A hydrogen atom in its ground state sits at the origin, with a clamped proton at distance $R$. The second-order interaction energy is expanded in multipoles of order $l$. Every term is negative, and the figure shows the sizes. Each term is also split by the electron's distance $r$ from its own nucleus. Only whole-number $l$ has physical meaning; the curves connect those values.

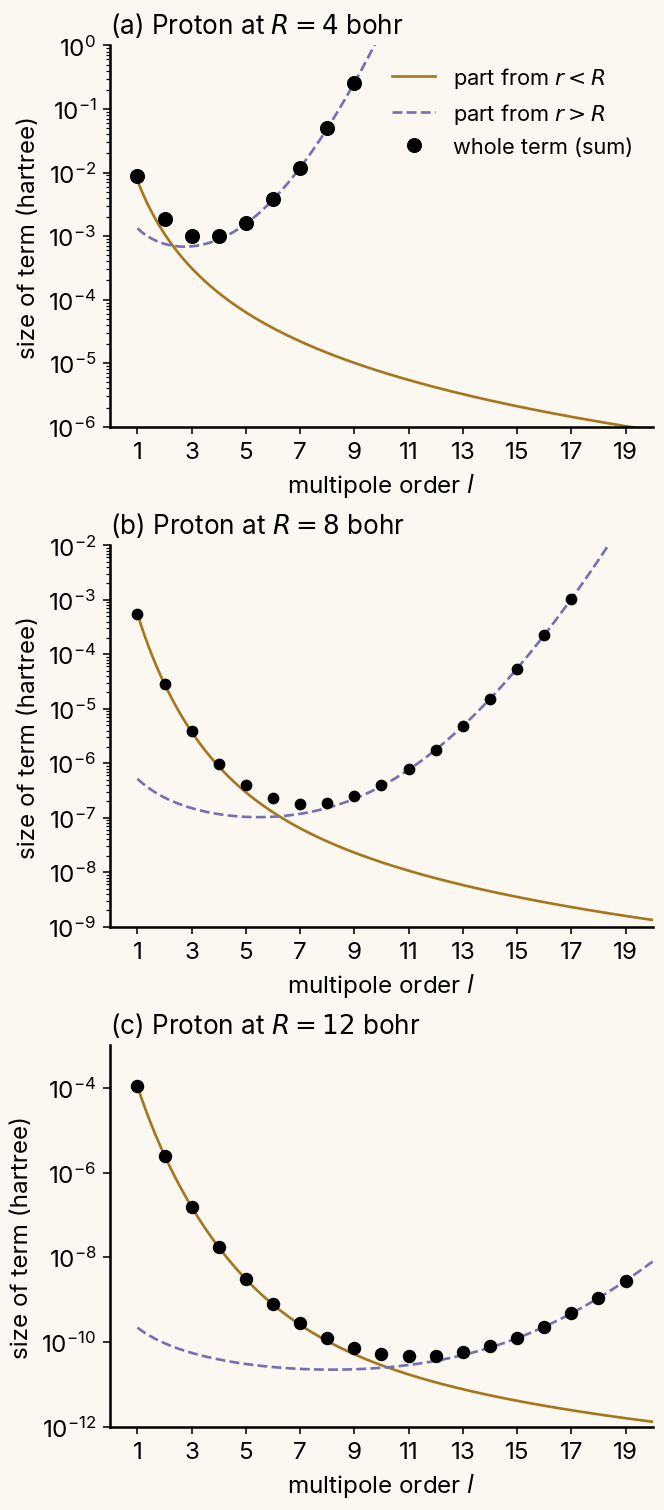

**1. What is the polarizability of the hydrogen atom?**

The $l=1$ term is the energy of an induced dipole in the proton's field, $-\alpha/(2R^4)$ in atomic units. The first dot in panel (c) stands just above the $10^{-4}$ mark, at about $1.1\times10^{-4}$ hartree. Therefore

$$\alpha\approx2\times12^4\times1.1\times10^{-4}\approx4.6\ \text{bohr}^3.$$

The exact value is 4.5. The first dot in either of the other panels gives the same constant, within reading error.

**2. Would moving the proton far enough away make the series converge?**

Follow the dots to the right of their minimum in any panel. They settle onto the dashed curve, while the solid one keeps falling. The growth thus comes entirely from electron positions beyond the proton's distance. There the series still uses the potential $r^l/R^{l+1}$, which is valid only for $r<R$ and grows without limit outside.

At $R=8$ bohr the electron is that far out with a probability of only $1.6\times10^{-5}$, but a high power of $r$ outweighs this rarity. A larger $R$ moves the minimum to higher $l$ without removing the rise: at large $l$, the ratio of successive terms grows as $l^2/R^2$, so it eventually exceeds 1 at any distance. The series diverges for every $R$.

**3. Can you find the atom's ionization energy from the crossings alone?**

Suppose you know only that the wavefunction decays as $e^{-\kappa r}$. In the $l$th term, the potential supplies $r^l$, the atom's response up to $r^{l+1}$, and the volume element $r^2$. The leading radial weight is therefore

$$r^{2l+3}e^{-2\kappa r},\qquad\text{with its peak at}\qquad r=\frac{l+3/2}{\kappa}.$$

The solid and dashed curves cross roughly when this peak passes $R$. The peak does not divide the area exactly in half, but the resulting offset in $l$ hardly changes from panel to panel. The *shift* of the crossing is therefore a better guide than its position:

$$\kappa\approx\frac{\Delta l}{\Delta R}.$$

Locate the crossings in (b) and (c). They lie about four orders apart, for a change of 4 bohr in $R$, so $\kappa\approx1$ bohr$^{-1}$. An electron bound by an energy $I$ has a tail with $\kappa=\sqrt{2I}$, hence

$$I\approx\frac{\kappa^2}{2}\approx0.5\ \text{hartree}\approx13.6\ \text{eV}.$$

The place where a divergent series changes character has revealed how tightly the electron is bound.

**4. At $R=12$ bohr, the sum through the smallest term lies $2.6\times10^{-10}$ hartree below the exact second-order energy. Where should the sum have stopped, and how large is the error then?**

Since all terms are negative, removing one raises the sum by the height of its dot. Start from the lowest dot in panel (c), at $l=11$, and work leftwards.

The dots at $l=11$, 10 and 9 together amount to about $1.7\times10^{-10}$ hartree. Without them the sum is still too low, by

$$(2.6-1.7)\times10^{-10}=0.9\times10^{-10}\ \text{hartree}.$$

Now compare the $l=8$ dot with this remainder. It is larger, so removing it carries the sum past the exact value, but only by about $0.4\times10^{-10}$ hartree, which is closer than before. The next dot to the left is several times larger than this new error, and removing it too would spoil the result.

The best sum therefore ends at $l=7$, four orders before the smallest term, and its error is about $4\times10^{-11}$ hartree. Terms that are still shrinking can already be doing harm: between $l=8$ and the minimum, each dot is smaller than the last, yet together they make the error about six times larger.